# Phase anisotropy of H + N₂ from rotational cross sections

## Problem

H atoms hit rigid N₂ at a collision energy of 0.5 eV; the masses are 1.008 and 28.014 amu. These values were made for the exercise and rounded as data are. Their errors are independent.

| Transition | $\sigma$ / Å$^2$ | standard uncertainty / Å$^2$ |
|---|---|---|
| $2\to0$ | 0.63 | 0.02 |
| $4\to0$ | 0.0195 | 0.0010 |
| $2\to4$ | 1.64 | 0.05 |

Model, with $N$ a positive integer and $\gamma$ the angle between the molecular axis and the atom–molecule vector:

- $S_l(\gamma)=e^{2i\eta_l(\gamma)}$
- $\eta_l(\gamma)=\bar\eta_l+aP_2(\cos\gamma)$ for $l<N$
- $\eta_l(\gamma)=\bar\eta_l$ for $l\ge N$

Infer $a$ and $N$ from the first two rows, taking $0<a<1$. Test the model on the third.

## Factorisation

**Premises.** The molecular axis is fixed during the collision, one $l$ labels each partial wave, and all rotational states share one wave number $k$. Cross sections are averaged over initial $m$ and summed over final $m$. The $z$ axis lies along the atom–molecule vector, so $m$ is conserved.

Expand $1-S_l(\gamma)=\sum_L t_{lL}P_L(\cos\gamma)$. The two equal ends of N₂ leave even $L$ only. Then

$$\sigma(j\to j')=\frac{\pi}{k^2}\sum_l\frac{2l+1}{2j+1}\sum_m|\langle j'm|1-S_l|jm\rangle|^2 .$$

Insert, with 3j symbols,

$$\langle j'm|P_L|jm\rangle=(-1)^m\sqrt{(2j+1)(2j'+1)}\begin{pmatrix}j&L&j'\\0&0&0\end{pmatrix}\begin{pmatrix}j&L&j'\\m&0&-m\end{pmatrix}.$$

Orthogonality in the sum over $m$ removes cross terms in $L$ and leaves $1/(2L+1)$:

$$\sigma(j\to j')=(2j'+1)\sum_L\begin{pmatrix}j&L&j'\\0&0&0\end{pmatrix}^2 s_L,\qquad s_L=\frac{\pi}{k^2}\sum_l\frac{2l+1}{2L+1}|t_{lL}|^2 .$$

Setting $j=0$ gives $s_L=\sigma(0\to L)$. Since $\sum_{j'}(2j'+1)(\ldots)^2=1$, the sum over all $j'$, elastic term included, is $\sum_Ls_L$ for every $j$.

For the three data:

$$\sigma_{20}=\tfrac15s_2,\qquad \sigma_{40}=\tfrac19s_4,\qquad \sigma_{24}=\tfrac{18}{35}s_2+\tfrac{20}{77}s_4+\tfrac{45}{143}s_6 .$$

## Inversion

For $L>0$, project out $t_{lL}$ and use $\sum_{l<N}(2l+1)=N^2$:

$$s_L=A\,p_L(a),\quad A=\frac{\pi N^2}{k^2},\quad p_L=(2L+1)\left|\int_0^1P_L(x)e^{3iax^2}dx\right|^2 .$$

The phases $\bar\eta_l$ drop out. Changing the sign of $a$ conjugates the integral, so these data cannot fix that sign; the problem sets $a>0$.

The ratio eliminates $A$:

$$r\equiv\frac{p_4(a)}{p_2(a)}=\frac{9\sigma_{40}}{5\sigma_{20}}=0.0557\quad\Rightarrow\quad \hat a=0.599.$$

**Uniqueness.** Integrating the exponential series term by term gives $r=\frac{36}{245}a^2|F_4/F_2|^2$. Here $F_L$ is the mean of $e^{3iay}$ over the normalised density proportional to $y^{(L-1)/2}(1-y)^{L/2}$ on $0<y<1$.

- For independent $y,y'$, $|F_L|^2=\langle\cos3a(y-y')\rangle$. As $3a|y-y'|<\pi$, $|F_2|^2$ falls with $a$.
- Let $v=0.0381$ be the variance of $y$ for $L=4$. Then $|F_4|^2\ge1-9a^2v$ and $d|F_4|^2/da\ge-18av$.

Hence $d\ln r/da\ge2/a-18av/(1-9a^2v)$, which is positive because $18v<1$. The root in $0<a<1$ is unique.

**Cutoff.** With reduced mass $\mu$, $k=\sqrt{2\mu E}/\hbar=15.3$ Å$^{-1}$. Then

$$\hat A=\frac{5\sigma_{20}}{p_2(\hat a)}=13.1\ \text{Å}^2,\qquad \hat N=k\sqrt{\hat A/\pi}=31.2.$$

The nearest integer is 31.

The plot below shows the $N$, treated as continuous, that reproduces each of the first two cross sections at a given $a$, for a collision energy of 0.5 eV. The curve from $\sigma_{40}$ falls more steeply than the one from $\sigma_{20}$, and their crossing fixes both $\hat a$ and $\hat N$.

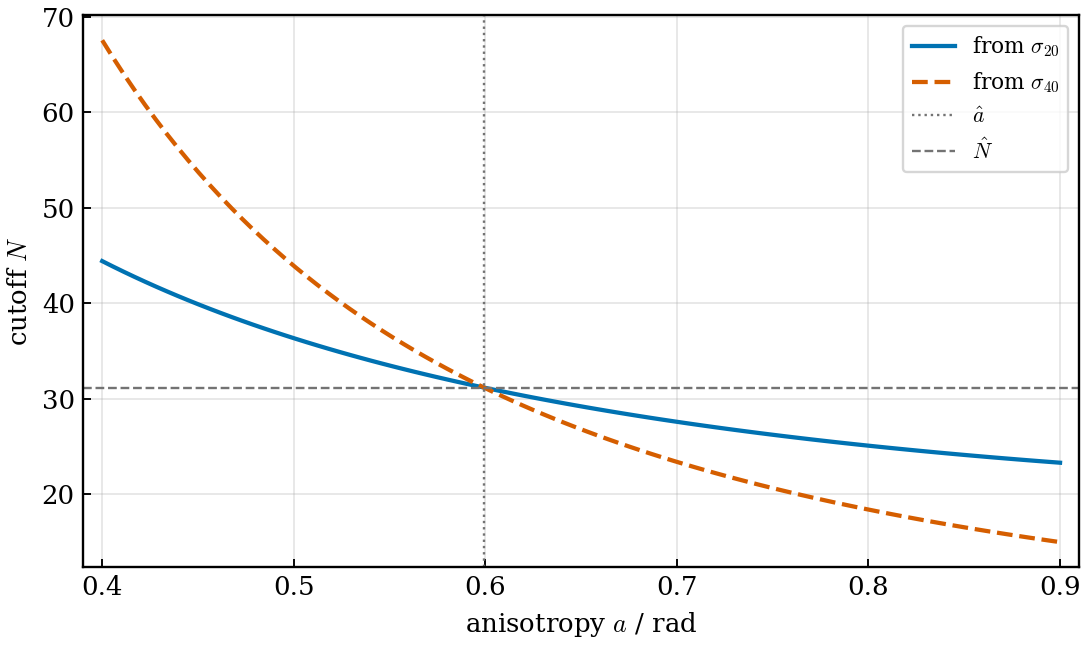

## Errors

Let $\varepsilon_2,\varepsilon_4$ be the relative errors of $\sigma_{20},\sigma_{40}$, with standard uncertainties $u_2,u_4$, and $D_L=d\ln p_L/da$ at $\hat a$. To first order,

$$\delta a=\frac{\varepsilon_4-\varepsilon_2}{D_4-D_2},\qquad \frac{\delta A}{A}=\varepsilon_2-D_2\,\delta a=\frac{D_4\varepsilon_2-D_2\varepsilon_4}{D_4-D_2}.$$

Independent errors add in quadrature, and $\delta N/N=\frac12\delta A/A$:

$$u(a)=\frac{\sqrt{u_2^2+u_4^2}}{D_4-D_2}=0.017,\qquad u(N)=\frac{\hat N}{2}\,\frac{\sqrt{D_4^2u_2^2+D_2^2u_4^2}}{D_4-D_2}=1.1.$$

The next integer above the nearest one also lies within $u(N)$ of $\hat N$, so the data do not single out one $N$ at this level.

## Test on the third row

The fitted model predicts

$$\sigma_{24}=\tfrac{18}{7}\sigma_{20}+\tfrac{180}{77}\sigma_{40}+\tfrac{45}{143}\hat A\,p_6(\hat a)=1.67\ \text{Å}^2 .$$

Its error shares $\varepsilon_2$ and $\varepsilon_4$:

$$\delta\sigma_{24}=\tfrac{18}{7}\sigma_{20}\varepsilon_2+\tfrac{180}{77}\sigma_{40}\varepsilon_4+\tfrac{45}{143}\hat A\,p_6\left(\frac{\delta A}{A}+D_6\,\delta a\right).$$

Collecting the coefficients of $\varepsilon_2$ and $\varepsilon_4$ before adding in quadrature gives 0.051 Å$^2$. With the uncertainty of the datum, the difference has standard uncertainty 0.072 Å$^2$. The difference itself, datum minus prediction, is −0.027 Å$^2$, smaller in magnitude than that uncertainty. The third row is consistent with the model.

**Answer:** $a=0.599\pm0.017$ rad and $N=31.2\pm1.1$ before rounding to an integer.